# The Deng–Fan vibrational spectrum

## 1. Premises and the question

Two atoms with reduced mass $\mu$ sit a distance $r>0$ apart. Their relative motion is non-relativistic and takes place in one potential curve,

$$V(r)=D\left[1-\frac{b}{e^{ar}-1}\right]^2,\qquad b=e^{ar_e}-1,$$

with $D>0$, $a>0$ and $r_e>0$, so that $b>0$. The angular momentum of the relative motion is zero. The goal is every bound energy $E$ of this problem.

**Predict first.** Where is the minimum of $V$, and what is its value there?

The ratio $b/(e^{ar}-1)$ falls steadily from $+\infty$ at $r\to0$ to $0$ at $r\to\infty$. It therefore equals 1 at a single distance, and the definition of $b$ places that distance at $r=r_e$. The square vanishes there and is positive elsewhere. Hence

$$V(r_e)=0,\qquad V(\infty)=D,\qquad V(r\to0)\to+\infty .$$

Energies are counted from the minimum, and $D$ is the depth of the well measured from the separated atoms.

For zero angular momentum the wave function is $\psi=u(r)/(r\sqrt{4\pi})$, and the radial equation is

$$-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}+V(r)\,u=E\,u .$$

A bound state is a nonzero solution with $u(0)=0$ and $\int_0^\infty|u|^2dr<\infty$.

## 2. Remove the units

Set $x=ar$ and define

$$d=\frac{2\mu D}{\hbar^2a^2},\qquad k^2=\frac{2\mu(D-E)}{\hbar^2a^2}.$$

Multiply the radial equation by $-2\mu/(\hbar^2a^2)$ and expand the square in $V$. The constant term $d$ of the potential combines with the energy term to give $k^2$:

$$\frac{d^2u}{dx^2}=\left[k^2-\frac{2db}{e^x-1}+\frac{db^2}{(e^x-1)^2}\right]u. \tag{1}$$

**Predict.** Which sign must $k^2$ have for a bound state?

At large $x$ both fractions decay exponentially, which leaves $u''=k^2u$ as the limiting equation. There are three cases.

- If $E>D$, then $k^2<0$. Two independent solutions approach $e^{i|k|x}$ and $e^{-i|k|x}$. No nonzero combination of them is square-integrable.
- If $E=D$, then $k=0$. Two independent solutions approach $1$ and $x$, and again no nonzero combination is square-integrable.
- If $E<D$, then $k^2>0$. One solution decays as $e^{-kx}$ and can be normalised at large distance.

Bound states therefore have $E<D$, and we take $k>0$ from here on.

## 3. Choose a variable that makes the coefficients rational

**Predict.** In (1), $x$ enters the coefficient of $u$ only through $e^x$. Which variable maps $0<x<\infty$ onto a finite interval and turns the coefficients into rational functions?

Take $z=e^{-x}$. Then $x\to\infty$ becomes $z\to0$, and $x\to0$ becomes $z\to1$. Two conversions are needed:

$$\frac1{e^x-1}=\frac{z}{1-z}\equiv w,\qquad \frac{d}{dx}=-z\frac{d}{dz}\equiv-\theta .$$

The second derivative is $d^2/dx^2=\theta^2$, because the two minus signs cancel. Equation (1) becomes

$$\theta^2u=\left[k^2-2db\,w+db^2\,w^2\right]u. \tag{2}$$

## 4. Read off the behaviour at both ends

**At large distance, $z\to0$.** Here $w\to0$, and the trial form $u\sim z^p$ gives $p^2=k^2$. The solution with $p=k$ behaves as $z^k=e^{-kx}$ and decays. Any solution not proportional to it contains a leading term $z^{-k}=e^{kx}$ and grows. A bound state must therefore be the $z^k$ solution.

**At short distance, $z\to1$.** Here $w\simeq1/(1-z)$, and the trial form $u\sim(1-z)^p$ turns the most singular terms of (2) into

$$p(p-1)=db^2 .$$

**Predict.** Which of the two roots is compatible with $u(0)=0$?

The roots are $p=s$ and $p=1-s$, where

$$s=\frac12+\sqrt{\frac14+db^2}. \tag{3}$$

Since $db^2>0$, we have $s>1$. The root $s$ gives a function that vanishes at $r=0$, while the root $1-s<0$ gives one that diverges. The condition $u(0)=0$ therefore selects $s$.

Factor out the acceptable behaviour at both ends:

$$u=z^k(1-z)^sF(z). \tag{4}$$

This is a change of unknown function and involves no approximation. The condition at $z\to0$ requires $F$ to be regular there. The condition at $z\to1$ remains to be imposed.

## 5. Derive the equation for $F$

Apply $\theta$ once to (4). Since $\theta z^k=kz^k$ and $\theta(1-z)^s=-sw(1-z)^s$,

$$\theta u=z^k(1-z)^s\,(\theta+k-sw)F .$$

Applying $\theta$ again repeats the same bracket:

$$\theta^2u=z^k(1-z)^s(\theta+k-sw)^2F .$$

**Predict.** Squaring this bracket produces a term beyond those of an ordinary square. Where does it come from?

It comes from $\theta$ acting on $w$:

$$\theta w=z\frac{d}{dz}\frac{z}{1-z}=\frac{z}{(1-z)^2}=w+w^2 .$$

Therefore

$$(\theta+k-sw)^2F=\theta^2F+2(k-sw)\theta F+\left[(k-sw)^2-s(w+w^2)\right]F .$$

Collect the last bracket by powers of $w$:

$$(k-sw)^2-s(w+w^2)=k^2-(2ks+s)w+s(s-1)w^2 .$$

Subtract the right side of (2). The terms $k^2$ cancel. The terms in $w^2$ cancel too, because $s(s-1)=db^2$. What remains is

$$\theta^2F+2(k-sw)\theta F-(2ks+s-2db)\,wF=0 .$$

Now use $\theta F=zF'$ and $\theta^2F=z^2F''+zF'$, then multiply by $(1-z)/z$. The three parts become

- $\theta^2F\;\to\;z(1-z)F''+(1-z)F'$,
- $2(k-sw)\theta F\;\to\;\left[2k(1-z)-2sz\right]F'$,
- $wF\;\to\;F$.

Their sum, with the coefficient of the last part restored, is

$$z(1-z)F''+\left[1+2k-(1+2k+2s)z\right]F'-(2ks+s-2db)F=0. \tag{5}$$

## 6. Identify the hypergeometric parameters

The Gauss hypergeometric equation reads

$$z(1-z)F''+[c-(A+B+1)z]F'-ABF=0 .$$

**Predict.** Compare it with (5). What are $c$, $A+B$ and $AB$?

Matching the coefficients gives

$$c=1+2k,\qquad A+B=2k+2s,\qquad AB=2ks+s-2db .$$

So $A$ and $B$ are $k+s\mp q$, where

$$q^2=(k+s)^2-AB=k^2+s^2-s+2db .$$

Use $s^2-s=db^2$ once more and abbreviate

$$P=db(b+2).$$

Then

$$A=k+s-q,\qquad B=k+s+q,\qquad q=\sqrt{k^2+P}. \tag{6}$$

The solution of (5) that is regular at $z=0$ is, up to a constant factor, the series

$$F(A,B;c;z)=1+\frac{AB}{c}z+\frac{A(A+1)B(B+1)}{2\,c(c+1)}z^2+\cdots .$$

Since $c>1$, no denominator vanishes.

## 7. Impose the condition at $r=0$

**Predict.** The factor $(1-z)^s$ vanishes at $z=1$. Does that guarantee $u(0)=0$?

It does not, because $F$ may diverge faster than the factor vanishes. Euler's transformation, valid for $0<z<1$, exposes the divergence:

$$F(A,B;c;z)=(1-z)^{c-A-B}F(c-A,c-B;c;z).$$

The exponent is $c-A-B=1-2s<0$. Gauss's theorem gives the value of the remaining series at $z=1$. Its condition is $c-(c-A)-(c-B)=A+B-c>0$, and this holds because $A+B-c=2s-1>0$. Hence

$$\lim_{z\to1}(1-z)^{2s-1}F(A,B;c;z)=\frac{\Gamma(c)\,\Gamma(2s-1)}{\Gamma(A)\,\Gamma(B)} .$$

If the right side is nonzero, then $u$ behaves as $(1-z)^s(1-z)^{1-2s}=(1-z)^{1-s}$ and diverges at $r=0$. The right side must therefore vanish.

**Predict.** Which factor can make it vanish?

The numerator is positive, since $c>0$ and $2s-1>0$. The function $1/\Gamma(y)$ vanishes at $y=0,-1,-2,\dots$ and at no other real $y$. Because $B=k+s+q>0$, the factor $1/\Gamma(B)$ is nonzero. The remaining possibility is

$$A=-n,\qquad n=0,1,2,\dots \tag{7}$$

This condition is also sufficient. With $A=-n$ the series stops after the power $z^n$, so $F$ is a polynomial and stays finite at $z=1$. The factor $(1-z)^s$ then makes $u$ vanish at $r=0$, and $z^k$ makes it decay at large $r$.

## 8. Solve for the energy

Insert (6) into (7) and define

$$N=n+s=n+\frac12+\sqrt{\frac14+db^2}. \tag{8}$$

The quantisation condition becomes

$$\sqrt{k^2+P}=k+N .$$

**Predict.** Squaring both sides seems to give a quadratic equation for $k$. What happens to the quadratic term?

It cancels:

$$k^2+P=k^2+2kN+N^2\quad\Longrightarrow\quad k=\frac{P-N^2}{2N}. \tag{9}$$

Squaring can introduce false roots, so check the sign. From (9), $k+N=(P+N^2)/(2N)>0$, which agrees with the positive square root. No false root has entered.

The requirement $k>0$ gives $N^2<P$. Since $E=D-\hbar^2a^2k^2/(2\mu)$, the spectrum is

$$\boxed{E_n=D-\frac{\hbar^2a^2}{2\mu}\left[\frac{db(b+2)-N^2}{2N}\right]^2,\qquad N^2<db(b+2)}$$

with $N$ from (8). The corresponding functions, before normalisation, are

$$u_n=e^{-kar}\left(1-e^{-ar}\right)^sF\!\left(-n,\,2k+2s+n;\,1+2k;\,e^{-ar}\right),$$

where $k$ is the value (9) for the same $n$. The second parameter follows from $B=2k+2s-A$.

For $n=1$ the polynomial is

$$F=1-\frac{2k+2s+1}{2k+1}e^{-ar}.$$

Its zero lies at $e^{-ar}=(2k+1)/(2k+2s+1)$, a value between 0 and 1. The first excited state therefore has one node at a finite distance.

## 9. What the formula says about the ladder of levels

### How many levels are there?

The condition $N<\sqrt P$ means

$$n<\sqrt P-s. \tag{10}$$

The number of bound levels is the number of non-negative integers that satisfy (10). It is finite for finite $d$ and $b$.

**Predict.** Can the well be too shallow to hold any level?

Put $n=0$, so that $N=s$. From $s^2=s+db^2$ we get $P-s^2=2db-s$, and a ground state requires $s<2db$. With (3) this reads

$$\sqrt{\frac14+db^2}<2db-\frac12 .$$

The left side is positive, so the right side must be positive too, and then both may be squared:

$$\frac14+db^2<4d^2b^2-2db+\frac14\quad\Longrightarrow\quad 4db>b+2 .$$

Conversely, $4db>b+2$ makes $2db-\frac12$ positive, and the steps can be reversed. At least one bound level exists exactly when $4db>b+2$.

### How are the levels spaced?

Treat $N$ as continuous and write

$$k^2=\frac14\left(\frac PN-N\right)^2=\frac14\left(\frac{P^2}{N^2}-2P+N^2\right).$$

For $0<N<\sqrt P$ the bracket $P/N-N$ is positive and decreasing, so $k^2$ decreases and $E$ rises with $n$. The second derivative is

$$\frac{d^2(k^2)}{dN^2}=\frac14\left(\frac{6P^2}{N^4}+2\right)>0 .$$

The drop of $k^2$ from one level to the next therefore becomes smaller as $n$ grows. Successive energy gaps shrink towards the dissociation limit.

## 10. Check the harmonic limit

A deep well should give the ladder of a harmonic oscillator near its minimum. This limit tests the factors in the result.

**Predict.** What is the oscillator frequency set by the curvature at $r_e$?

The bracket in $V$ vanishes at $r_e$, so the curvature is $2D$ times the square of the bracket's slope. That slope is

$$\left.\frac{abe^{ar}}{(e^{ar}-1)^2}\right|_{r_e}=\frac{a(b+1)}{b}.$$

Hence $V''(r_e)=2D\,a^2(b+1)^2/b^2$, and $\mu\omega^2=V''(r_e)$ gives

$$\omega=\frac{a(b+1)}{b}\sqrt{\frac{2D}{\mu}} .$$

Now let $d\to\infty$ at fixed $b$ and $n$. With $t=1/\sqrt d$ and $\nu=n+\frac12$, equation (8) gives

$$M\equiv Nt=\nu t+\sqrt{b^2+\frac{t^2}{4}}=b+\nu t+O(t^2).$$

Equation (9) then becomes

$$kt=\frac{b(b+2)}{2M}-\frac M2=1-\frac{b+1}{b}\,\nu t+O(t^2).$$

Since $E_n/D=1-(kt)^2$,

$$E_n=2Dt\,\frac{b+1}{b}\,\nu+O(Dt^2).$$

The definition of $d$ gives $2Dt=\hbar a\sqrt{2D/\mu}$. The leading term is therefore $\hbar\omega(n+\frac12)$, as the curvature requires.

## 11. Numerical illustration: a model diatomic molecule

Take a model molecule of two equal atoms with assumed parameters: depth $D=$ 5 eV, equilibrium distance $r_e=$ 0.075 nm, atomic mass 1 amu and range parameter $a=$ 10 nm⁻¹. The levels below belong to this model, because they rest on these assumed parameters.

**Step 1: the parameters.** The reduced mass of two equal atoms is half the atomic mass, 0.500 amu. The other quantities follow from their definitions:

- $ar_e=$ 0.750 and $b=$ 1.1170
- $\hbar^2a^2/(2\mu)=$ 4.1802 meV
- $d=$ 1196.1
- $s=$ 39.135
- $P=$ 4164.5, so $\sqrt P=$ 64.533

**Step 2: count the levels.** Before reading on, use (10) to predict the highest $n$.

The bound is $\sqrt P-s=$ 25.40. The highest allowed index is $n=$ 25, and the model holds 26 bound levels with zero angular momentum.

**Step 3: evaluate the energies.** For each $n$, form $N=n+s$, then $k$ from (9), then $E_n$.

| $n$ | $N$ | $k$ | $E_n$ (eV) |
|---|---|---|---|
| 0 | 39.1 | 33.6 | 0.269 |
| 1 | 40.1 | 31.8 | 0.769 |
| 2 | 41.1 | 30.1 | 1.22 |

**Step 4: compare the gaps.** The first gap is $E_1-E_0=$ 0.4995 eV, and the second is $E_2-E_1=$ 0.4555 eV. The second is smaller, as the convexity argument requires. The harmonic quantum of the same well is $\hbar\omega=$ 0.5480 eV, which exceeds the first gap.

The Deng–Fan levels $E_n$ are compared with the harmonic levels $\hbar\omega(n+\frac12)$ of the same well, for $D=$ 5 eV, $r_e=$ 0.075 nm, $a=$ 10 nm⁻¹ and an atomic mass of 1 amu; the line continues the Deng–Fan formula between whole values of $n$. The two ladders start close together and then separate. Only 9 harmonic levels fit below the dissociation limit, whereas the 26 Deng–Fan levels crowd together towards it.

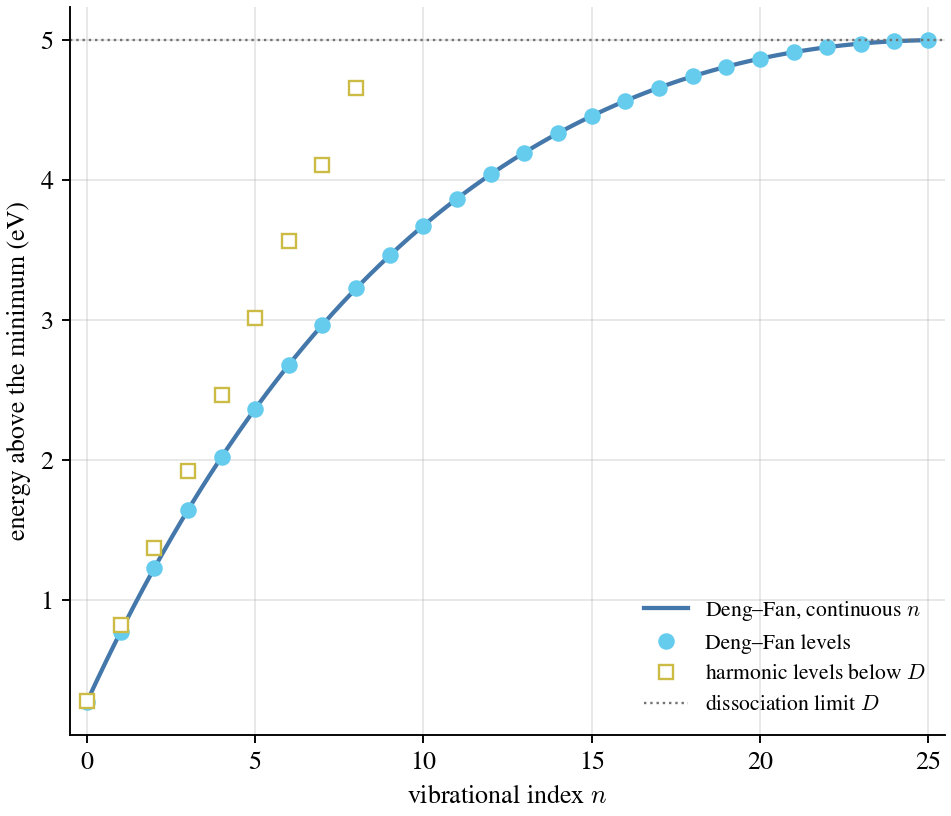

**Step 5: the top of the ladder.** The highest bound level lies 0.668 meV below the dissociation limit. The lowest lies 4.731 eV below it, and this is the energy needed to separate the atoms of the model from its vibrational ground state.